SELECTIVITY LIFETIME WITH IRREVERSIBLE CAPTURE OF VACATED SITES

Statement

A non-growth surface consists of equal, independent sites. A site carries inhibitor, is empty, or is covered by film. Each deposition cycle has three steps in this order:

1. An inhibitor leaves its site with probability d.
2. An empty site, including one vacated in step 1, is lost to film with probability q.
3. A surviving empty site is refilled by redosing with probability r.

The probabilities are constant, with 0 < d, q, r < 1. Film is never removed and does not spread to neighbouring sites. Fractions are counted after redosing: I with inhibitor, E empty, F under film, so that I + E + F = 1. The surviving non-growth area is S = I + E. At the start I = 1.

With

T = 1 − d + (1 − q)(1 − r + dr)
D = (1 − d)(1 − q)(1 − r)
λ = [T + √(T² − 4D)]/2
μ = [T − √(T² − 4D)]/2

the surviving area after n cycles is

Sₙ = [(1 − μ)λⁿ⁺¹ − (1 − λ)μⁿ⁺¹]/(λ − μ).

The ratio Sₙ₊₁/Sₙ tends to λ, which is less than 1. The selectivity lifetime, defined as the number of cycles in which λⁿ falls by a factor e, is τ = −1/ln λ.

Wrong attempt

This derivation is wrong, and so is its result. Let uₙ = Eₙ + dIₙ be the empty fraction after step 1. Capture leaves (1 − q)uₙ empty and raises the film fraction to Fₙ + quₙ. Redosing is then applied to every site without inhibitor:

(a) Iₙ₊₁ = (1 − d)Iₙ + r[(1 − q)uₙ + Fₙ + quₙ]
(b) Eₙ₊₁ = (1 − r)(1 − q)uₙ
(c) Fₙ₊₁ = (1 − r)(Fₙ + quₙ)

Since Eₙ + Fₙ = 1 − Iₙ, line (a) becomes Iₙ₊₁ = (1 − d)(1 − r)Iₙ + r. Its deviation from the fixed point shrinks by the factor (1 − d)(1 − r) per cycle, so I tends to r/[r + d(1 − r)]. Line (b) then drives E, and with it u, to a fixed point:

u = dI/[1 − (1 − q)(1 − r)].

Line (c) gives F = (1 − r)qu/r, hence

F = qd(1 − r)/{[r + d(1 − r)][1 − (1 − q)(1 − r)]}.

Wrong conclusion: the surviving area settles at a positive constant, and the selectivity lifetime is infinite.

Symptom

Set r = 1, which the recurrences permit. In the first cycle a fraction d is vacated and a fraction qd becomes film. Line (c) nevertheless reports F = 0 at the end of that cycle. Film has disappeared during redosing, although no step removes film.

Faulty line

The fault is the term r(Fₙ + quₙ) in line (a), with its counterpart, the factor 1 − r in line (c). It turns film-covered sites back into inhibited ones. Redosing may act on (1 − q)uₙ alone.

Mended derivation

The corrected lines are

Iₙ₊₁ = (1 − d)Iₙ + r(1 − q)(Eₙ + dIₙ)
Eₙ₊₁ = (1 − r)(1 − q)(Eₙ + dIₙ)
Fₙ₊₁ = Fₙ + q(Eₙ + dIₙ)

The first two lines are closed. Their matrix, acting on the column (I, E), has the rows

[1 − d + rd(1 − q), r(1 − q)]
[d(1 − r)(1 − q), (1 − r)(1 − q)]

Its trace is T. In its determinant the two terms rd(1 − r)(1 − q)² cancel, which leaves D. The eigenvalues are therefore λ and μ. The discriminant T² − 4D equals the squared difference of the diagonal elements plus four times the product of the off-diagonal ones. That product is positive, so λ and μ are real and distinct.

Because T and D are positive, so are λ and μ. Moreover,

(1 − λ)(1 − μ) = 1 − T + D = qd > 0.

Both eigenvalues thus lie on the same side of 1. Their product D is below 1, so both are below 1.

By the Cayley–Hamilton theorem, Sₙ₊₂ = TSₙ₊₁ − DSₙ. The starting values are S₀ = 1 and S₁ = 1 − qd = λ + μ − λμ. The stated Sₙ satisfies the recurrence and both starting values. Since μ < λ and the coefficient of λⁿ⁺¹ is positive, Sₙ₊₁/Sₙ tends to λ.

For r = 1 the result becomes λ = 1 − qd, so the film captured in each cycle is retained and the symptom is gone.

Size of the error

Take a model silylated SiO₂ surface with d = 0.0001 over 500 cycles, an assumed capture probability q = 0.5 and an assumed refill probability r = 0.8.

Mended result: 1 − λ = 5.56 × 10⁻⁵ per cycle and τ = 1.80 × 10⁴ cycles. After 500 cycles film covers 2.74 % of the non-growth area.

Wrong result: iterating lines (a) to (c) over the same cycles gives a film cover of 0.00139 %, and the lifetime is infinite.

In this model the slip understates the film-covered area by a factor of 1970. The surviving area is overstated by 2.74 percentage points.

The film cover from the mended recurrences is compared with that from lines (a) to (c) as the number of cycles n grows, with d = 0.0001, q = 0.5 and r = 0.8 held fixed. The wrong curve levels off within a few cycles, whereas the mended one keeps rising and approaches full cover beyond the lifetime τ, marked by the vertical line.

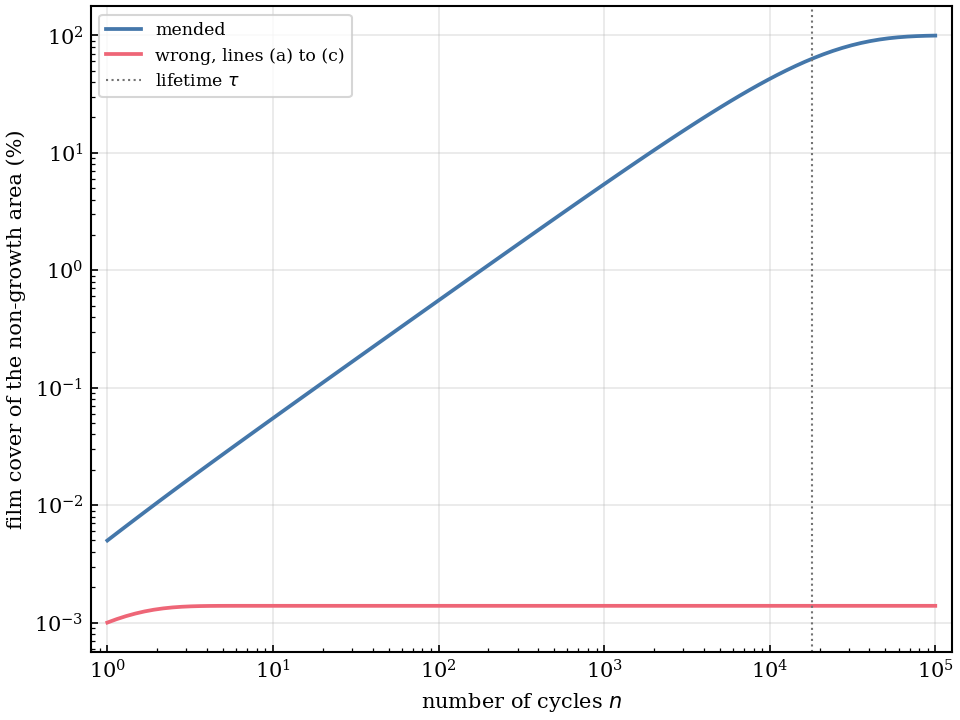

